\section*{Conventions}

\textbf{Lecturer:} Let $N=N_\uparrow+N_\downarrow$ electrons of effective mass $m$ move in a periodic box of volume $V$ with a uniform neutralising background. They occupy one isotropic parabolic valley and repel each other by $e^2/(4\pi\epsilon r)$, with $\epsilon=\epsilon_0\epsilon_r$. The length that sets the cusp is
\begin{equation}
a=\frac{4\pi\epsilon\hbar^2}{me^2}.
\end{equation}
Write $n_\sigma=N_\sigma/V$, $n=n_\uparrow+n_\downarrow$ and $\zeta=(n_\uparrow-n_\downarrow)/n$. The function $\Psi$ is the normalised lowest state at given $N_\uparrow$ and $N_\downarrow$. Its first $N_\uparrow$ coordinates carry spin up, and it is antisymmetric within each spin group. I assume a homogeneous, isotropic fluid, and I let $N$ and $V$ grow at fixed densities before $k$ grows.

\textbf{Student:} Which pair function do you mean by $g$? I have seen several.

\textbf{Lecturer:} The spin-resolved function $g_{\sigma\sigma'}(r)$ is defined by letting $n_\sigma n_{\sigma'}g_{\sigma\sigma'}(r)$ be the density of ordered pairs at separation $r$. The spin-averaged one is
\begin{equation}
g(r)=\sum_{\sigma\sigma'}\frac{n_\sigma n_{\sigma'}}{n^2}\,g_{\sigma\sigma'}(r).
\label{avg}
\end{equation}

\section*{Problem 1: the cusp}

\textbf{Lecturer:} Find the slope of $g(r)$ at $r=0$ for any polarisation.

\subsection*{Solution}

\textbf{Lecturer:} Take an up electron and a down electron, with separation $\mathbf r$ and centre of mass $\mathbf R$. No third electron sits at the same point. Their kinetic energy operator is
\begin{equation}
-\frac{\hbar^2}{m}\nabla_{\mathbf r}^2-\frac{\hbar^2}{4m}\nabla_{\mathbf R}^2 .
\end{equation}

\textbf{Student:} Why $\hbar^2/m$ and not $\hbar^2/2m$?

\textbf{Lecturer:} The reduced mass of two equal masses is $m/2$. Near contact, the known analytic structure of Coulomb wave functions is $\Psi=A+rB$, with $A$ and $B$ analytic in the coordinates. To first order this reads
\begin{equation}
\Psi=\Phi\,(1+cr)+\mathbf w\cdot\mathbf r+O(r^2),
\end{equation}
where $\Phi$ and $\mathbf w$ depend on $\mathbf R$ and on the other electrons. Since $\nabla^2 r=2/r$, the terms of order $1/r$ in the Schr\"odinger equation cancel if
\begin{equation}
-\frac{\hbar^2}{m}\,\frac{2c}{r}+\frac{\hbar^2}{ma}\,\frac1r=0,
\qquad c=\frac1{2a}.
\label{cusp}
\end{equation}

\textbf{Student:} The term $\mathbf w\cdot\mathbf r$ is also linear in $r$. Why may you drop it from the slope?

\textbf{Lecturer:} In $|\Psi|^2$ it appears to first order as $2\,\mathrm{Re}(\Phi^*\mathbf w)\cdot\mathbf r$, which averages to zero over the directions of $\mathbf r$. Squaring the rest gives
\begin{equation}
g_{\uparrow\downarrow}(r)=g_{\uparrow\downarrow}(0)\left(1+\frac ra\right)+O(r^2).
\label{gud}
\end{equation}

\textbf{Student:} And parallel spins? At finite polarisation there are more of those pairs.

\textbf{Lecturer:} Antisymmetry makes $\Psi$ odd in $\mathbf r$, so it starts as $(\mathbf w\cdot\mathbf r)(1+c'r)$. Here
\begin{equation}
\nabla^2\left[(\mathbf w\cdot\mathbf r)\,r\right]=\frac{4\,\mathbf w\cdot\mathbf r}{r},
\qquad\text{so}\qquad c'=\frac1{4a}.
\end{equation}
The square starts at $r^2$. Parallel pairs therefore add neither a value nor a slope at $r=0$, whatever their number. In \eqref{avg} the two mixed terms remain, and $n_\uparrow n_\downarrow=n^2(1-\zeta^2)/4$, so
\begin{equation}
g(0)=\frac{1-\zeta^2}{2}\,g_{\uparrow\downarrow}(0),
\qquad g'(0)=\frac{g(0)}{a}.
\label{slope}
\end{equation}
With $a$ as the unit of length, slope and value at contact are equal.

\section*{Problem 2: the tail of the structure factor}

\textbf{Lecturer:} For $\mathbf k\neq0$ define
\begin{equation}
S(k)=\frac1N\left\langle\Big|\sum_j e^{-i\mathbf k\cdot\mathbf r_j}\Big|^2\right\rangle .
\end{equation}
Find its leading approach to 1 at large $k$.

\subsection*{Solution}

\textbf{Lecturer:} The terms with equal indices give 1, and the others give the pair function. With $h=g-1$ and the angular integral done,
\begin{equation}
S(k)-1=n\int h(r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r
=\frac{4\pi n}{k}\int_0^\infty F(r)\sin kr\,dr,
\label{Sft}
\end{equation}
where $F(r)=r\,h(r)$.

\textbf{Student:} You subtracted 1 from $g$ without asking.

\textbf{Lecturer:} A constant has no Fourier component at $\mathbf k\neq0$ in the periodic box, so subtracting it leaves $S(k)$ unchanged. Now assume that $F$ is smooth for $r>0$, that $F$, $F'$ and $F''$ vanish at infinity, and that $F'''$ is integrable. Three integrations by parts give
\begin{equation}
\int_0^\infty F\sin kr\,dr=\frac{F(0)}k-\frac{F''(0)}{k^3}-\frac1{k^3}\int_0^\infty F'''\cos kr\,dr .
\label{parts}
\end{equation}
By the Riemann--Lebesgue lemma the last integral tends to zero.

\textbf{Student:} The hole has a depth $h(0)=g(0)-1$ that is not zero in general. Why is there no tail from the depth, decaying more slowly than the one from the slope?

\textbf{Lecturer:} The depth enters \eqref{parts} through $F(0)$, and $F(0)=0\cdot h(0)=0$.  The next boundary term holds $F''(0)=2h'(0)=2g'(0)$. Together with \eqref{slope} this gives
\begin{equation}
1-S(k)\;\to\;\frac{8\pi n\,g'(0)}{k^4}=\frac{8\pi n\,g(0)}{a\,k^4}.
\label{Stail}
\end{equation}

\textbf{Student:} Shouldn't a positive slope push $S$ above 1?

\textbf{Lecturer:} Follow the sign in \eqref{parts}: $F''(0)$ enters with a minus. A check is $h=-\beta e^{-qr}$, which has the positive slope $\beta q$ at the origin. Its transform is $-8\pi\beta q/(k^2+q^2)^2$, negative at every $k$, and its tail is $-8\pi h'(0)/k^4$.

\section*{Problem 3: the tail of the momentum distribution}

\textbf{Lecturer:} Let $n_\sigma(k)$ be the mean occupation of the plane wave $\mathbf k$ with spin $\sigma$, so that it sums over $\mathbf k$ to $N_\sigma$. Find its leading tail.

\subsection*{Solution}

\textbf{Lecturer:} Let electron 1 have spin $\sigma$, and let $\bar\sigma$ be the opposite spin. Projecting electron 1 on $e^{i\mathbf k\cdot\mathbf r}/\sqrt V$ gives
\begin{equation}
n_\sigma(k)=\frac{N_\sigma}{V}\int\left|\tilde\Psi(\mathbf k)\right|^2d^3r_2\cdots d^3r_N,
\qquad
\tilde\Psi(\mathbf k)=\int e^{-i\mathbf k\cdot\mathbf r_1}\,\Psi\,d^3r_1 .
\label{ndef}
\end{equation}
At large $k$ the integral $\tilde\Psi$ is governed by the points where $\Psi$ is not smooth in $\mathbf r_1$. By Problem 1 these are the positions of the other electrons. Near an electron $j$ of spin $\bar\sigma$ the leading singular part is $\Phi_j|\mathbf r_1-\mathbf r_j|/(2a)$, where $\Phi_j$ is $\Psi$ at $\mathbf r_1=\mathbf r_j$.

\textbf{Student:} The function $r$ grows without bound. It has no Fourier integral.

\textbf{Lecturer:} Then damp it:
\begin{equation}
\int r\,e^{-qr}e^{-i\mathbf k\cdot\mathbf r}\,d^3r=-\,\frac{8\pi(k^2-3q^2)}{(k^2+q^2)^3}\;\to\;-\frac{8\pi}{k^4}.
\label{rft}
\end{equation}
Since $re^{-qr}=r-qr^2+\tfrac12q^2r^3-\dots$ and $r^2$ is smooth, the damping changes the singular part first at order $r^3$. The coefficient of $k^{-4}$ therefore belongs to $r$ itself and does not contain $q$. Hence
\begin{equation}
\tilde\Psi(\mathbf k)\;\to\;-\frac{4\pi}{a\,k^4}\sum_{j\in\bar\sigma}e^{-i\mathbf k\cdot\mathbf r_j}\,\Phi_j .
\label{amp}
\end{equation}
Near a parallel electron the singular part is $r\,(\mathbf w\cdot\mathbf r)/(4a)$. The extra factor $\mathbf r$ acts as a derivative with respect to $\mathbf k$, so its transform falls as $k^{-5}$ and drops out at leading order.

\textbf{Student:} When you square the sum you get cross terms between different $j$. Where do they go?

\textbf{Lecturer:} A cross term carries the phase $e^{-i\mathbf k\cdot(\mathbf r_j-\mathbf r_l)}$ and is integrated over both positions. I assume that $\Phi_j\Phi_l^*$ is integrable and that the large-$k$ limit may be taken inside the remaining integrals. The Riemann--Lebesgue lemma then removes the cross terms relative to the diagonal ones. For the diagonal terms, the definition of the pair function gives
\begin{equation}
\frac{N_\sigma}{V}\sum_{j\in\bar\sigma}\int|\Phi_j|^2\,d^3r_2\cdots d^3r_N=n_\uparrow n_\downarrow\,g_{\uparrow\downarrow}(0),
\end{equation}
and so
\begin{equation}
n_\sigma(k)\;\to\;\frac{16\pi^2}{a^2k^8}\,n_\uparrow n_\downarrow\,g_{\uparrow\downarrow}(0).
\label{ntail}
\end{equation}

\textbf{Student:} $S(k)$ has a $k^{-4}$ tail from the same cusp. Why does this one fall as $k^{-8}$?

\textbf{Lecturer:} $S(k)-1$ is the transform of a density, which is linear in the cusp. The occupation is the square of a transformed amplitude, and that amplitude already falls as $k^{-4}$.

\textbf{Student:} I still expected the majority spin to have the larger tail.

\textbf{Lecturer:} There are more majority electrons, but each meets fewer partners of opposite spin. The product $n_\uparrow n_\downarrow$ is the same seen from either side. By \eqref{slope}, $n_\uparrow n_\downarrow\,g_{\uparrow\downarrow}(0)=n^2g(0)/2$. With $k_F=(3\pi^2n)^{1/3}$, built from the total density,
\begin{equation}
n_\uparrow(k),\;n_\downarrow(k)\;\to\;\frac{8\pi^2n^2g(0)}{a^2k^8}
=\frac{8}{9\pi^2}\,\frac{g(0)\,k_F^6}{a^2k^8}.
\label{nkf}
\end{equation}
The polarisation is contained in $g(0)$. At $\zeta=1$ we have $g(0)=0$, and both leading tails vanish.

\section*{Problem 4: getting the contact value from a simulation}

\textbf{Lecturer:} Both tails need $g(0)$. A simulation samples configurations with density $|\Psi|^2$. Let $C_b$ be the number of up--down pairs closer than $b$ in one configuration. Express $g_{\uparrow\downarrow}(0)$ through $\langle C_b\rangle$, keeping terms through first order in $b/a$ beside the leading one.

\subsection*{Solution}

\textbf{Student:} I would divide the mean count by the value for uncorrelated pairs and call that the contact value.

\textbf{Lecturer:} That quotient is the average of $g_{\uparrow\downarrow}$ over the sphere, not its value at the centre. Insert \eqref{gud}:
\begin{equation}
\langle C_b\rangle=N_\uparrow n_\downarrow\int_0^b4\pi r^2g_{\uparrow\downarrow}(r)\,dr
=N_\uparrow n_\downarrow\,\frac{4\pi b^3}{3}\,g_{\uparrow\downarrow}(0)\left(1+\frac{3b}{4a}\right).
\label{count}
\end{equation}
Solving for $g_{\uparrow\downarrow}(0)$ divides your quotient by the last bracket.

\textbf{Student:} My diffusion Monte Carlo walkers follow $\Psi_T\Psi$, not $|\Psi|^2$. Can I use the same formula?

\textbf{Lecturer:} Let the trial function behave as $1+c_Tr$ for an up--down pair. The mixed pair function then has relative slope $c_T+1/(2a)$, and this equals $1/a$ if $c_T=1/(2a)$. The bracket in \eqref{count} is then unchanged, but the contact value you extract belongs to $\Psi_T\Psi$. The tails of the ground state need the one that belongs to $|\Psi|^2$.

\textbf{Student:} Suppose I run variational Monte Carlo with a cusp of the wrong strength. Do the tails notice?

\textbf{Lecturer:} Repeat Problems 2 and 3 with $c_T$ in place of $1/(2a)$, for a trial function that is otherwise smooth at contact. With $g$ now taken from $|\Psi_T|^2$,
\begin{equation}
1-S(k)\to\frac{16\pi n\,c_T\,g(0)}{k^4},\qquad
n_\sigma(k)\to\frac{64\pi^2c_T^2\,n_\uparrow n_\downarrow\,g_{\uparrow\downarrow}(0)}{k^8}.
\label{trial}
\end{equation}
At equal contact value, half the correct cusp halves the first tail and quarters the second. With $c_T=0$ both vanish at this order.

\section*{Problem 5: a gas at polarisation one half}

\textbf{Lecturer:} Take a model doped semiconductor with electron density 1.5 × 10¹⁸ cm$^{-3}$ and polarisation $\zeta=$ 0.5. Its effective mass is an assumed 0.2 free-electron masses, and its relative permittivity is an assumed 10. The simulation holds 96 up and 32 down electrons. For $b=$ 0.5 nm a made-up reading gives $\langle C_b\rangle=$ 0.0071. Find both tails, and the kinetic and potential energy per electron that they place beyond $K=3k_F$.

\subsection*{Solution}

\textbf{Lecturer:} The cusp length is $a=$ 2.65 nm, so $b$ is smaller than $a$. The density gives $k_F=$ 0.354 nm$^{-1}$. From \eqref{count} we get $g_{\uparrow\downarrow}(0)=$ 0.330, and \eqref{slope} turns this into $g(0)=$ 0.124.

\textbf{Student:} For the up electrons, shouldn't I put their own Fermi wave vector into \eqref{nkf}?

\textbf{Lecturer:} No. The free-gas values are $k_{F\sigma}=k_F(1\pm\zeta)^{1/3}$. Their sixth powers would multiply the up tail by 2.25 and the down tail by 0.250, whereas \eqref{ntail} makes the two equal. The $k_F$ in \eqref{nkf} stands for the total density. In scaled form,
\begin{equation}
1-S(k)\to C_S\left(\frac{k_F}{k}\right)^4,\quad C_S=\frac{8g(0)}{3\pi ak_F};\qquad
n_\sigma(k)\to C_n\left(\frac{k_F}{k}\right)^8,\quad C_n=\frac{8g(0)}{9\pi^2a^2k_F^2}.
\label{scaled}
\end{equation}
Here $C_S=$ 0.112 and $C_n=$ 0.0127, the latter for either spin.

The line for $n_\sigma(k)$ falls twice as steeply as the one for $1-S(k)$ on logarithmic axes, and it lies below it over the whole range shown. Plotted are the two leading tails in \eqref{scaled} from $k=3k_F$ upwards, with $a=$ 2.65 nm, $k_F=$ 0.354 nm$^{-1}$ and $g(0)=$ 0.124 held fixed.

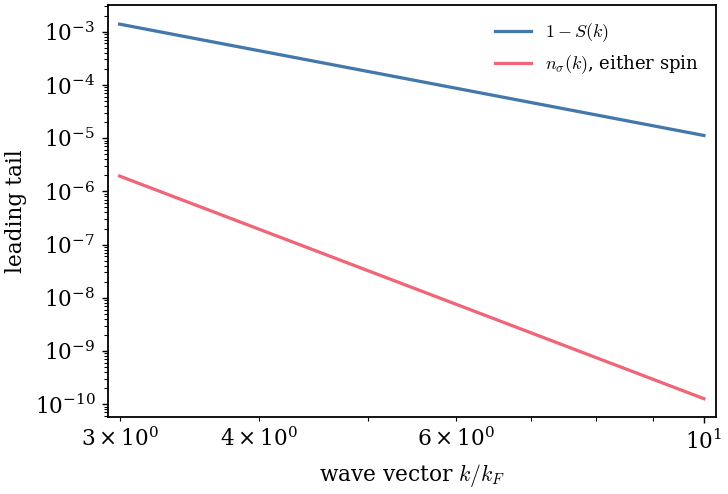

\textbf{Student:} So polarisation makes no difference between the spins in the tail?

\textbf{Lecturer:} Not in the occupations. Relative to its own population, though, the minority has the larger share of fast electrons. Equal occupations beyond $K$ mean equal numbers there, and dividing by $N_\sigma$ makes the minority fraction larger by $(1+\zeta)/(1-\zeta)$, which is 3.00.

Now the energies, with the leading tails used for all $k>K$. Summing $\hbar^2k^2/2m$ over both spins gives, per electron,
\begin{equation}
T_K=\frac2n\,\frac1{2\pi^2}\int_K^\infty k^2\,\frac{\hbar^2k^2}{2m}\,\frac{8\pi^2n^2g(0)}{a^2k^8}\,dk
=\frac{4\hbar^2n\,g(0)}{3ma^2K^3}.
\label{TK}
\end{equation}
The potential energy per electron is half the integral of $e^2/(\epsilon k^2)$ times $S(k)-1$ over $d^3k/(2\pi)^3$. Its part beyond $K$ is
\begin{equation}
U_K=-\frac{e^2}{4\pi^2\epsilon}\int_K^\infty\frac{8\pi n\,g(0)}{ak^4}\,dk
=-\frac{8\hbar^2n\,g(0)}{3ma^2K^3}=-2T_K .
\label{UK}
\end{equation}
The numbers are $T_K=$ 0.0112 meV and $U_K=$ −0.0225 meV.

\textbf{Student:} Fast electrons cost kinetic energy. How can including the tails lower the total?

\textbf{Lecturer:} The same contact value feeds both tails, and by \eqref{UK} the potential part is twice as large with the opposite sign. The sum is $T_K+U_K=-T_K$, here −0.0112 meV per electron. An estimate that stops both momentum integrals at $K$ therefore lies above the full one by $T_K$, within the leading tails.